**Piezoelectric BN nanotubes: from the flat sheet to torsion of a (6,6) tube**

**Conventions**

The sheet is a flat honeycomb of B and N with point group D3h. The x axis points from a B atom to one of its N neighbours, and y lies in the sheet at a right angle to x, counterclockwise. The three B→N bonds then have directions φ = 0, 2π/3 and 4π/3. The bond length is d and the lattice constant is a = d√3.

Polarisation P is a dipole per area, in C/m, and a dipole points from negative to positive charge. Strains are small, and all responses are kept to first order in them. The tensor shear strain is ε_xy, and the engineering shear is γ_xy = 2ε_xy.

A tube is treated as a rolled sheet: each patch of its wall responds as the flat sheet does, and terms due to curvature are dropped.

**Problem 1. How many constants does the sheet have?**

Find the most general linear relation between the in-plane strain and the polarisation of the sheet.

*Solution.* The mirror plane of the sheet, z → −z, leaves in-plane strains unchanged and reverses P_z. Hence P_z = 0, and the in-plane components remain. Combine them into complex numbers:

P = P_x + iP_y
S = ε_xx − ε_yy + 2iε_xy
T = ε_xx + ε_yy

In a frame turned counterclockwise by α, the components become

P′ = P e^(−iα), S′ = S e^(−2iα), T′ = T.

The general real linear relation is P = AT + BS + DS*, with complex A, B and D. These are six real numbers, as many as a matrix with two rows and three columns has.

A turn by α = 2π/3 maps the sheet onto itself, so the relation must keep its form. Compare the factors on the two sides:

- The T term needs e^(−iα) = 1. This is false, so A = 0.
- The S term needs e^(−iα) = e^(−2iα). This is false, so B = 0.
- The S* term needs e^(−iα) = e^(2iα), that is e^(3iα) = 1. This is true, so D survives.

The mirror y → −y also maps the sheet onto itself. It turns P into P* and S into S*, which makes D real. Call it e11:

P = e11 S*

In components,

P_x = e11 (ε_xx − ε_yy)
P_y = −2 e11 ε_xy = −e11 γ_xy

One constant fixes the whole in-plane response. Reversing both x and y reverses P and leaves the strains alone, so the sign of e11 belongs to the choice of x from B to N.

**Problem 2. Where does the constant come from?**

Put rigid charges +Q on B and −Q on N. Give each bond a stretching energy ½k(δl)², and each angle between neighbouring bonds an energy ½κ(δθ)². Find e11 and the Poisson ratio ν of this model sheet.

*Solution.* Under strain, the N sublattice can shift against the B sublattice by a vector w, on top of the displacement that follows the strain uniformly. The bond in direction u_j then changes by

δ_j = d ε·u_j + w.

*Polarisation.* Each atom has three bonds, so assign a third of its charge to each. A bond then carries charge +Q/3 at its B end and −Q/3 at its N end, and P is the sum of these bond dipoles per area. Because u_1 + u_2 + u_3 = 0, the unstrained sum vanishes, and so does the part from uniform strain. What remains per cell is −Qw. The cell area is A_c = (3√3/2)d², so

P = −Qw/A_c.

*Energy.* Let t_j be the part of δ_j across the bond. The bond turns by t_j/d. The three turns sum to zero for a symmetric strain, so the squares of the three angle changes at one atom sum to 3Σt_j²/d². The B atom and the N atom of a cell see the same turns. With k_b = 6κ/d² the energy per cell is

U = ½k Σ(δl_j)² + ½k_b Σt_j².

*Sublattice shift.* The vector w is linear in strain and obeys the same symmetry as P, so one test strain fixes it. Take ε_xx = s/2 and ε_yy = −s/2, with w along x. At the three bond angles cos 2φ = cos φ and sin 2φ = −sin φ. Therefore

δl_j = (ds/2 + w) cos φ_j
t_j = (ds/2 − w) sin φ_j

The squares of the cosines sum to 3/2, and so do those of the sines:

U = ¾[k(ds/2 + w)² + k_b(ds/2 − w)²].

Setting dU/dw = 0 gives

w = −λds/2, with λ = (k − k_b)/(k + k_b).

Insert this into P = −Qw/A_c and compare with P_x = e11 s:

e11 = (λ/(3√3)) Q/d

For k_b < k the constant is positive. For k_b = k the sublattices do not shift, and the constant vanishes.

*Poisson ratio.* With w relaxed, the shear part of the energy is ¾d²s² kk_b/(k + k_b). The part T stretches each bond by dT/2. Its cross terms with the shear part sum to zero. The threefold axis forbids terms in TS and S², so for any strain

U = ¾d² [kT²/2 + |S|² kk_b/(k + k_b)].

This form is the same in every direction of the sheet. Stretch the sheet by ε along one direction and let the width relax to the strain −νε. Then T = (1 − ν)ε and |S| = (1 + ν)ε, and the minimum over the width gives

(1 − ν)/(1 + ν) = 2k_b/(k + k_b), hence ν = (k − k_b)/(k + 3k_b).

*Numbers.* The model sheet has an assumed bond length d = 0.145 nm, an assumed charge Q = 2 e and an assumed stiffness ratio k_b/k = 0.5. It follows that λ = 0.333, e11 = 1.42 × 10⁻¹⁰ C/m and ν = 0.200. These values belong to the model.

**Problem 3. What does a turned axis see?**

Let t be the x direction turned counterclockwise by θ, and let c be the y direction turned by the same angle. Find P_t and P_c for a stretch ε along t with free width, and for a shear γ = 2ε_tc.

*Solution.* Write P′ and S′ for the components in the (t, c) frame. Then P = P′e^(iθ) and S = S′e^(2iθ). Insert both into P = e11 S*:

P′ = e11 S′* e^(−3iθ)

One factor e^(−iθ) comes from turning the vector, and two come from turning the strain. This is the source of the angle 3θ.

For the stretch, S′ = (1 + ν)ε, and

P_t = e11 (1 + ν) ε cos 3θ
P_c = −e11 (1 + ν) ε sin 3θ

For the shear, S′ = iγ and S′* = −iγ, and

P_t = −e11 γ sin 3θ
P_c = −e11 γ cos 3θ

In both cases the length of the vector P is independent of θ. Turning the axis redistributes P between the two directions.

**Problem 4. How do the tube indices enter?**

A tube (n,m) with 0 ≤ m ≤ n is rolled so that the lattice vector n a₁ + m a₂ becomes its circumference. Take a₁ along y and a₂ turned from a₁ by π/3 counterclockwise, both of length a. Find the circumference C and the angle θ of the tube axis.

*Solution.* The circumference vector lies along c. It has the component a(n + m/2) along a₁ and the component (√3/2)am at a right angle to a₁. Therefore

C = a√(n² + nm + m²)
tan θ = m√3/(2n + m)

The zigzag tube (n,0) has θ = 0, and its axis lies along a bond. The armchair tube (n,n) has tan θ = 1/√3, so θ = π/6.

The triple angle follows from the cube of the complex number n + m e^(iπ/3), whose phase is θ. With N = n² + nm + m²,

cos 3θ = (n − m)(2n + m)(n + 2m)/(2N^(3/2))
sin 3θ = 3√3 (n + m)nm/(2N^(3/2))

Three tubes with n = 6:

| Tube | cos 3θ | sin 3θ |
|---|---|---|
| (6,0) | 1 | 0 |
| (6,3) | 0.540 | 0.842 |
| (6,6) | 0 | 1 |

**Problem 5. What is the axial dipole of a tube?**

Find the axial dipole per length, p, of a tube that is stretched by ε with free radius and twisted by τ radians per length.

*Solution.* Roll the sheet so that c runs counterclockwise around the axis when seen from the tip of t. The upper face of the sheet is then the inner face of the tube.

*Strains.* The stretch gives the axial strain ε and the circumferential strain −νε. A twist τ moves the wall at height z along c by Rτz, where R = C/(2π). The shear is therefore

γ = Rτ = Cτ/(2π),

positive for a right-handed twist. In the axis frame the energy of Problem 2 contains γ² and no product of γ with a normal strain. To first order a free tube therefore keeps its length and radius when twisted.

*Dipole.* The component P_c points along the local tangent, and its vector sum around the circumference is zero. The component P_t is the same all around and adds up to C P_t. The unstrained sheet has P = 0, so the change of C under strain enters in second order. With Problem 3,

p = C e11 [(1 + ν) ε cos 3θ − γ sin 3θ]

This is the chirality law. Stretch polarises a zigzag tube along its axis and leaves an armchair tube without an axial dipole. Torsion does the reverse. A chiral tube with 0 < m < n responds to both. The magnitude in torsion is C|e11 γ sin 3θ|, and the minus sign belongs to the stated directions of x, t and twist.

The axial dipole per length p, divided by C e11 (1 + ν) ε for pure stretch and by C e11 γ for pure torsion, is plotted against the axis angle θ, from the zigzag tube at the left edge to the armchair tube at the right. The stretch response falls from 1 to 0 while the torsion response goes from 0 to −1. At the vertical line, the (6,3) tube has the scaled responses 0.540 in stretch and −0.842 in torsion.

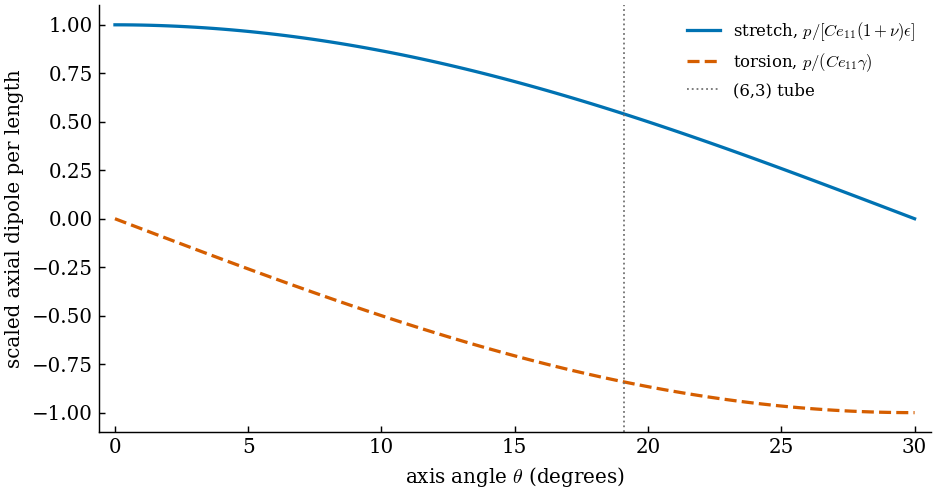

The unit of p is that of charge. A tube of length L has the axial dipole pL.

**Problem 6. The (6,6) BN tube in torsion**

A (6,6) tube made of the model sheet of Problem 2 is given a right-handed twist of 0.02 rad per nm over a length of 50 nm. Find its axial dipole, and check the result by counting cells.

*Solution.* For n = m = 6, Problem 4 gives θ = π/6, sin 3θ = 1 and C = 6a√3 = 18d. The steps are:

- circumference: C = 2.61 nm
- radius: R = C/(2π) = 0.415 nm
- shear: γ = Rτ = 0.00831
- dipole per length: p = −C e11 γ = −0.0192 e
- dipole of the tube: pL = −0.959 e nm, or −46.1 debye

The negative sign means that the dipole points against t. A left-handed twist of the same size reverses it.

*Check by counting.* Along the axis the armchair tube repeats after the length a. The wall area of one repeat is Ca, and Ca/A_c = 12 cells. From P_t = −e11 γ and P = −Qw/A_c, the N sublattice shifts along the axis by

w_t = λdγ/2 = 0.201 pm.

Each cell contributes the dipole −Qw_t, so

p = −12 Q w_t/a = −2√3 λQγ = −0.0192 e,

in agreement with the value above. The bond length has cancelled: at a given shear, p depends on the charge, on λ and on the tube index. At a given twist, γ itself grows with the radius. For the (n,n) family this gives

p = −(√3/(2π)) n² λQdτ,

so doubling n at fixed τ makes p four times as large.

*Check by symmetry.* In the (6,6) tube one of the three bond directions is perpendicular to the axis. The mirror line of the sheet along that bond becomes a mirror plane of the tube, normal to its axis. Stretching preserves this plane, and an axial dipole would be reversed by it, so the stretch response is zero. This argument uses the symmetry of the rolled tube itself and holds with curvature included. The same mirror turns a right-handed twist into a left-handed one, so p must be odd in τ, as the result is.